# Office hours: the Mach-wedge undercut

**Lecturer:** We want the shape of a germanium wall under a mask edge when a plasma etches in two ways at once. Here are the premises.

- The mask lies in the plane $z=0$ and $z$ points down into the germanium. Its edge is the line $x=0$, and $x$ is measured from the edge inward *under* the mask. The opening is therefore $x<0$, and nothing varies along the edge.
- The mask has no thickness, is not etched, and stays sealed to the germanium it covers. The germanium surface is flat at $t=0$.
- Every exposed germanium surface recedes along its normal at the isotropic rate $r>0$. Hence, once a point has been opened, the germanium within distance $r\tau$ of it is gone after a further time $\tau$.
- Ions fall vertically and the mask stops them. They add a vertical rate $v>0$ on the floor of the opening and nothing under the mask.

Write $u=r+v$.

## Problem 1: The clock on the edge line

*Find the floor depth at time $t$, and the time at which the point $(0,p)$ on the vertical line below the mask edge is opened.*

**Lecturer:** The floor is horizontal, so its normal is vertical and the two rates add. The floor depth is

$$H=ut=(r+v)t ,$$

and the floor reaches depth $p$ at the time $p/u$.

**Student:** Couldn't the isotropic etch run ahead under the mask, curl back, and open the point sooner?

**Lecturer:** Time that detour. It leaves the floor at some smaller depth $p'$, at time $p'/u$. It must then cover at least the distance $p-p'$ at speed $r$. Since $r<u$,

$$\frac{p'}{u}+\frac{p-p'}{r}>\frac{p'}{u}+\frac{p-p'}{u}=\frac{p}{u}.$$

The detour arrives late. The same inequality holds for any floor point in the opening, so the floor stays flat right up to $x=0$.

**Result 1.** The point $(0,p)$ opens at time $p/u$.

## Problem 2: When does the etch reach a covered point?

*Find the arrival time $T(x,z)$ for a point with $x>0$ and $z\ge 0$.*

**Lecturer:** Every route into the covered germanium crosses the edge line. Let the last crossing be at depth $p\ge 0$. From there the quickest continuation is a straight line at speed $r$, which stays inside the covered region. The total time is

$$\tau(p)=\frac{p}{u}+\frac{\sqrt{x^2+(z-p)^2}}{r},$$

and $T$ is its smallest value over $p\ge 0$.

**Student:** The shortest line is the horizontal one. Why not set $p=z$ and be done?

**Lecturer:** Because the start time counts too. Differentiate:

$$\frac{d\tau}{dp}=\frac1u-\frac{z-p}{r\sqrt{x^2+(z-p)^2}} .$$

At $p=z$ this equals $1/u>0$, so for $z>0$ a slightly higher starting point gives an earlier arrival. The path gets longer, but it starts sooner.

**Student:** Then where does the gain stop?

**Lecturer:** Where the derivative vanishes:

$$\frac{z-p}{\sqrt{x^2+(z-p)^2}}=\frac{r}{u}\equiv\sin b ,\qquad 0<b<\frac{\pi}{2}.$$

The left side is the sine of the angle by which the path dips below the horizontal. So the quickest path dips by $b$, and $p=z-x\tan b$. The second derivative,

$$\frac{d^2\tau}{dp^2}=\frac{x^2}{r\,[x^2+(z-p)^2]^{3/2}},$$

is positive, so this is the minimum.

**Student:** If $z<x\tan b$, that puts the starting point above the mask.

**Lecturer:** And no germanium is opened there. In that case the zero of the derivative lies at negative $p$. Since the derivative increases with $p$, it is positive for all $p\ge0$, and the minimum sits at the end of the range, $p=0$. The path then starts at the mask edge itself.

For the other case, insert $p=z-x\tan b$ and use $1/u=\sin b/r$:

$$\tau=\frac{z}{u}-\frac{x\sin^2 b}{r\cos b}+\frac{x}{r\cos b}=\frac{z}{u}+\frac{x\cos b}{r}.$$

**Result 2.**

$$T(x,z)=\begin{cases}\dfrac{\sqrt{x^2+z^2}}{r}, & z\le x\tan b,\\[2ex] \dfrac{z}{u}+\dfrac{x\cos b}{r}, & z\ge x\tan b.\end{cases}$$

## Problem 3: The wall

*Find the wall at time $t$, the point where its two parts join, and the greatest undercut.*

**Lecturer:** The wall is the set of points being reached now, so set $T=t$. The first case gives

$$x^2+z^2=(rt)^2 ,$$

a circular arc of radius $rt$ centred on the mask edge. The second gives

$$x=\frac{r}{\cos b}\left(t-\frac zu\right)=(H-z)\tan b ,$$

a straight line that ends at the floor corner $(0,H)$ and leans at angle $b$ from the vertical.

**Student:** I would have said that the wall at depth $z$ has been exposed for a time $t-z/u$ and moves sideways at $r$. Doesn't that give $x=r(t-z/u)$, with $\tan b=r/u$ instead of $\sin b=r/u$?

**Lecturer:** It would if the wall were vertical. The rate $r$ acts along the normal, and the normal of the leaning wall is tilted by $b$ from the horizontal. At fixed depth the wall therefore moves sideways at $r/\cos b$. That factor turns your $\sin b$ into $\tan b$.

**Student:** And where do the pieces meet?

**Lecturer:** On the line $z=x\tan b$. Together with the circle this gives

$$x_J=rt\cos b,\qquad z_J=rt\sin b .$$

The radius to this point dips by $b$ below the horizontal. The tangent of the arc is perpendicular to it, so it leans at $b$ from the vertical, just like the straight part. The wall has no kink there.

**Student:** Why not run the straight part all the way up to the mask?

**Lecturer:** At $z=0$ it would give $H\tan b=rt/\cos b$, which is more than $rt$. But the earliest point to open is the mask edge, at $t=0$, and nothing under the mask can be farther than $rt$ from it along $z=0$. The arc replaces the part of the line that would need a starting point above the mask.

On both parts $x$ falls as $z$ grows, so the greatest undercut is at the top.

**Result 3.** The wall is an arc of radius $rt$ for $0\le z\le rt\sin b$, then a straight wedge down to the floor corner, with

$$\sin b=\frac{r}{r+v},\qquad x_{\max}=rt .$$

This is the Mach relation: the opening point runs down the edge line at speed $u$, and the etch spreads from it at speed $r$.

## Problem 4: How much germanium is lost under one edge?

*Find the undercut cross-section $A$.*

**Lecturer:** Draw the radius from the mask edge to the joint. It divides the region into a circular sector of angle $b$ and a triangle. The radius meets the straight wall at a right angle, and the straight wall has length

$$\sqrt{H^2-(rt)^2}=rt\cot b .$$

Therefore

$$A=\frac{(rt)^2}{2}\,b+\frac{(rt)^2}{2}\cot b=\frac{(rt)^2}{2}\,(b+\cot b),$$

with $b$ in radians.

**Student:** Let me try to break it. If I switch the ions off, I should get a quarter disc.

**Lecturer:** As $v\to0$, $\sin b\to1$, so $b\to\pi/2$ and $\cot b\to0$. Then $A\to\pi(rt)^2/4$, which is your quarter disc.

**Result 4.** $A=\tfrac12(rt)^2(b+\cot b)$.

## Problem 5: A germanium fin in Cl₂/Ar

*A mask strip of width $W=$ 160 nm protects a germanium fin, with an opening on each side. A model Cl₂/Ar plasma has an assumed isotropic rate $r=$ 0.5 nm/s and an assumed extra vertical rate $v=$ 2.5 nm/s. The etch lasts 100 s. Find the fin's shape. Then find the $v$ that leaves a top width of 100 nm at the same floor depth, if $r$ stays unchanged.*

**Student:** There are two edges now. May I use a one-edge result twice?

**Lecturer:** Yes, as long as the two undercuts have not met, which requires $2rt<W$. Here $2rt=$ 100 nm, so the condition is met.

The floor depth is $H=(r+v)t=$ 300 nm and the undercut at each edge is $rt=$ 50 nm. The wedge angle is

$$b=\arcsin\frac{r}{r+v},$$

which is 9.59° from the vertical. The fin width at any depth is $W-2x(z)$:

| Depth | Depth in nm | Fin width in nm |
|---|---|---|
| under the mask, $z=0$ | 0 | 60 |
| joint, $z=rt\sin b$ | 8.33 | 61.4 |
| half depth, $z=H/2$ | 150 | 109 |
| floor, $z=H$ | 300 | 160 |

**Student:** So the fin is narrowest at the top, although the ions never touch its walls.

**Lecturer:** The top has been exposed to the isotropic etch longest. Each edge loses a cross-section $A=$ 7600 nm², which leaves $WH-2A=$ 3.28 × 10⁴ nm² of fin.

**Student:** For the wider top, can't I just stop earlier?

**Lecturer:** At the present rates that would give a shallower floor. Fix $H$ and eliminate the time with $t=H/(r+v)$. The undercut becomes

$$x_{\max}=rt=\frac{r}{r+v}\,H=H\sin b .$$

The target top width allows $x_{\max}=$ 30 nm at each edge. Solving for $v$,

$$v=r\left(\frac{H}{x_{\max}}-1\right),$$

which gives $v=$ 4.50 nm/s. The etch then lasts $x_{\max}/r=$ 60 s, and the wedge angle falls to 5.74°.

**Result 5.** For this model plasma, the present rates leave a fin top 60 nm wide. Raising the vertical rate to 4.50 nm/s at unchanged $r$ leaves 100 nm at the same depth. In both cases the wall is an arc of radius $rt$ joined smoothly to a wedge with $\sin b=r/(r+v)$.

The plot below shows the fin width $W-2x(z)$ against depth for the two etches, with $W=$ 160 nm, $r=$ 0.5 nm/s and the floor depth $H=$ 300 nm held fixed. Both fins are narrowest at the mask and widen to the full strip width at the floor. The higher vertical rate leaves the fin wider at every depth above the floor.

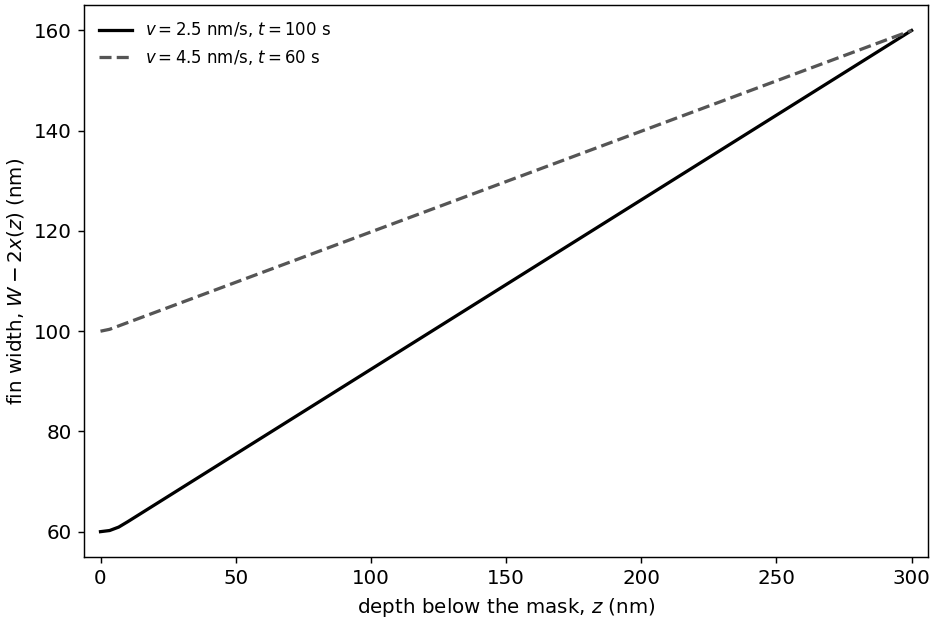

